SOLUTION KEY: THE COLD-METAL ASSUMPTION IN AUGER NEUTRALISATION

Question. A Ne⁺ ion is neutralised at a molybdenum surface by an Auger process: one metal electron fills the vacancy of the ion, and a second metal electron takes up the released energy. For a cold metal the ejected electron has at most the kinetic energy I − 2W.
(a) Derive this limit and show where the word "cold" enters. [4 marks]
(b) Derive the first correction to the electron spectrum near the limit when the metal has a temperature T > 0. [8 marks]
(c) Evaluate the correction at T = 350 K. [5 marks]
(d) State what becomes of the condition I > 2W. [3 marks]

Data and conventions. W is the work function, the energy from the Fermi level (the chemical potential) to the vacuum level just outside the metal. For polycrystalline Mo the compiled value is W = 4.39 eV (Tran 2019); it is used here at temperature T. I is the effective neutralisation energy: the energy released when an electron at rest at that vacuum level fills the vacancy of the ion at its position near the surface. For the Ne⁺ ion an assumed value I = 20 eV is used, so the numbers below belong to this model. The metal electrons are independent, the atom is left in its ground state, and no kinetic energy of the ion passes to the electrons.

(a) The limit, and the place of the assumption

Let ε₁ and ε₂ be the energies of the two metal electrons, measured from the Fermi level and positive above it. Relative to the vacuum level their energies are −W + ε₁ and −W + ε₂. Afterwards one electron is bound at −I and the other is free with kinetic energy E. Energy conservation reads

(−W + ε₁) + (−W + ε₂) = −I + E,

so that

E = I − 2W + ε₁ + ε₂.   [2 marks]

The assumption enters at this point. In a metal at T = 0 every occupied state has ε ≤ 0. Hence ε₁ + ε₂ ≤ 0, and

E_max = I − 2W,

reached when both electrons come from the Fermi level. Energy conservation alone does not give the limit; the sharp edge of the occupation does.   [2 marks]

For the model ion on Mo, E_max = 11.2 eV.

(b) The correction at T > 0

Write u = E − E_max = ε₁ + ε₂. The occupation is now the Fermi function f(ε) = 1/(exp(ε/kT) + 1), where k is the Boltzmann constant. Take the density of metal states, the transition matrix element, the density of final states and the escape probability as constant in energy, and the final states as empty. Their product is a constant C, and the spectrum per unit energy is

S(u) = C ∫ f(ε) f(u − ε) dε, with ε from −∞ to ∞.   [2 marks]

Put s = exp(ε/kT) and a = exp(u/kT). Then dε = kT ds/s, and

S(u) = C kT ∫ ds / [(s + 1)(s + a)], with s from 0 to ∞.

Partial fractions give ln(a)/(a − 1) for the integral, so

S(u) = C u / (exp(u/kT) − 1),

with the limiting value S(0) = C kT.   [3 marks]

For T → 0 this becomes the cold spectrum S₀(u) = −C u for u < 0 and S₀(u) = 0 for u > 0, a straight line that ends at E_max. Subtracting it gives, on both sides of the limit,

S(u) − S₀(u) = C |u| / (exp(|u|/kT) − 1).

The thermal addition is therefore symmetric about E_max. At E_max itself the warm spectrum has the height that the cold one has at a depth kT below the limit.   [1 mark]

u, the energy measured from E_max, runs along the horizontal axis of the plot, which shows S/C for the cold metal and for a metal held at T = 350 K. The warm spectrum rounds off the corner of the cold line and continues as a tail above E_max, while away from the limit on either side the two curves approach each other.

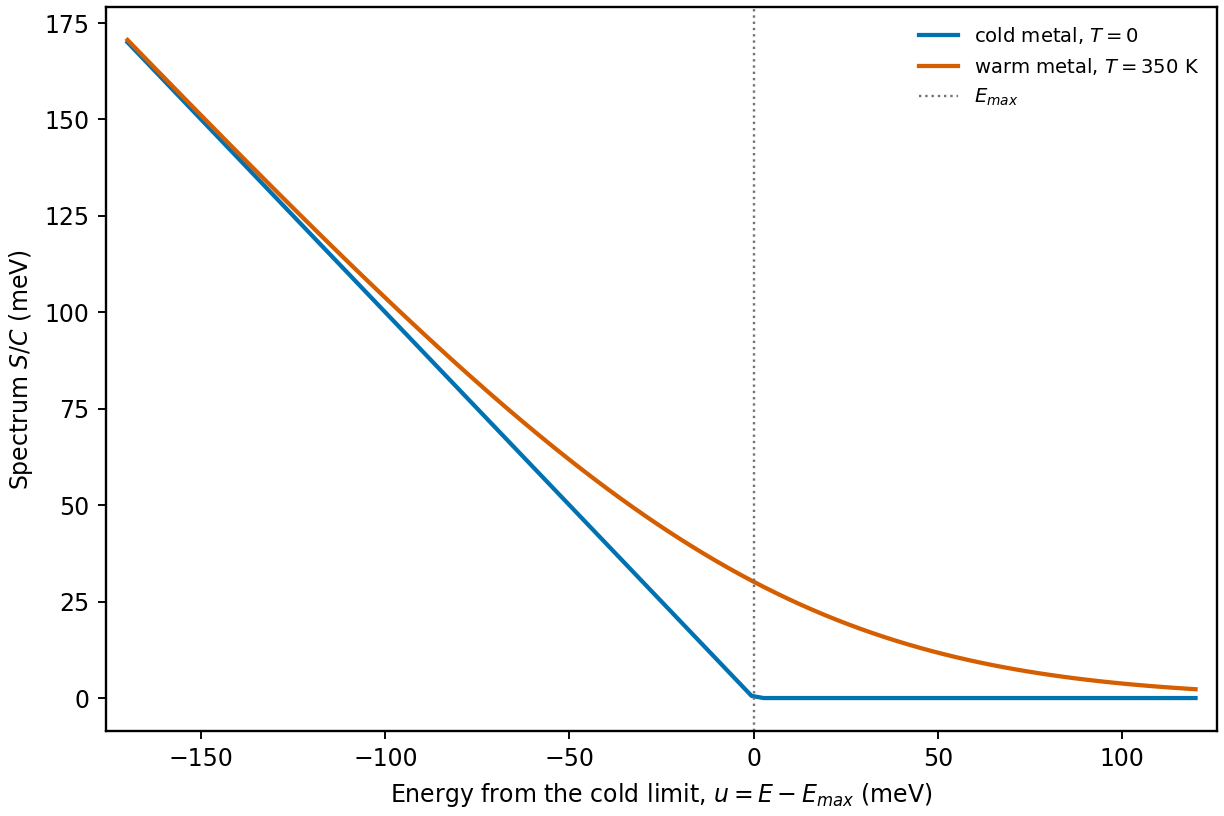

The number of electrons above the cold limit follows from expanding 1/(exp(y) − 1) = Σ exp(−ny), n = 1, 2, 3, …, with y = u/kT:

N₊ = C (kT)² Σ 1/n² = (π²/6) C (kT)².

The same expansion with one more factor u gives their summed excess energy, 2ζ(3) C (kT)³, where ζ(3) = Σ 1/n³. The mean excess over E_max, taken over the electrons above it, is

⟨u⟩₊ = [12 ζ(3)/π²] kT = 1.46 kT.   [2 marks]

(c) Size of the correction for the model ion on Mo

At 350 K, kT = 0.0302 eV. The electrons above the cold limit exceed it on average by

⟨u⟩₊ = 0.0441 eV,

which is 0.39 % of E_max.   [2 marks]

To see how many electrons are concerned, compare N₊ with all electrons whose kinetic energy exceeds E_max − Δ, for a window depth Δ = 1 eV. The cold line contributes C Δ²/2. The symmetric thermal addition contributes (π²/6) C (kT)² above the limit and the same amount below it, less the part that lies deeper than Δ. With d = Δ/kT that missing part is C (kT)² r, where

r = ∫ y dy/(exp(y) − 1), with y from d to ∞, and r ≤ (d + 1) exp(−d)/(1 − exp(−d)).

The bound equals 1.4 × 10⁻¹³, and r is dropped. The share of electrons above the cold limit is then

p = p₀/(1 + 2p₀), with p₀ = (π²/3)(kT/Δ)².

The first correction to the cold value p = 0 is p₀, of second order in kT/Δ. Here

p₀ = 0.299 % and p = 0.297 %.   [3 marks]

Both measures are needed for full marks: the excess energy is proportional to T, while the leading share p₀ is proportional to T².

(d) The condition I > 2W

In the cold metal an ejected electron needs E > 0 with E ≤ I − 2W, so emission requires I > 2W. At T > 0 the balance of part (a) asks for less:

ε₁ + ε₂ > 2W − I.

The Fermi function is positive at every finite ε. With metal states available above the Fermi level, pairs that satisfy this inequality have a nonzero weight even if I < 2W. The condition I > 2W is thus a strict threshold at T = 0; at T > 0 emission below it draws on thermally excited electrons.   [2 marks]

For the model ion on Mo, 2W = 8.78 eV is smaller than I = 20 eV. Emission is therefore allowed without thermal excitation, and the temperature alters the upper end of the spectrum as found in part (c).   [1 mark]

Final answer. E_max = I − 2W = 11.2 eV for the cold metal. At 350 K the sharp end is replaced by a tail with a mean excess of 0.0441 eV, which holds 0.297 % of the electrons in the window that begins 1 eV below the cold limit.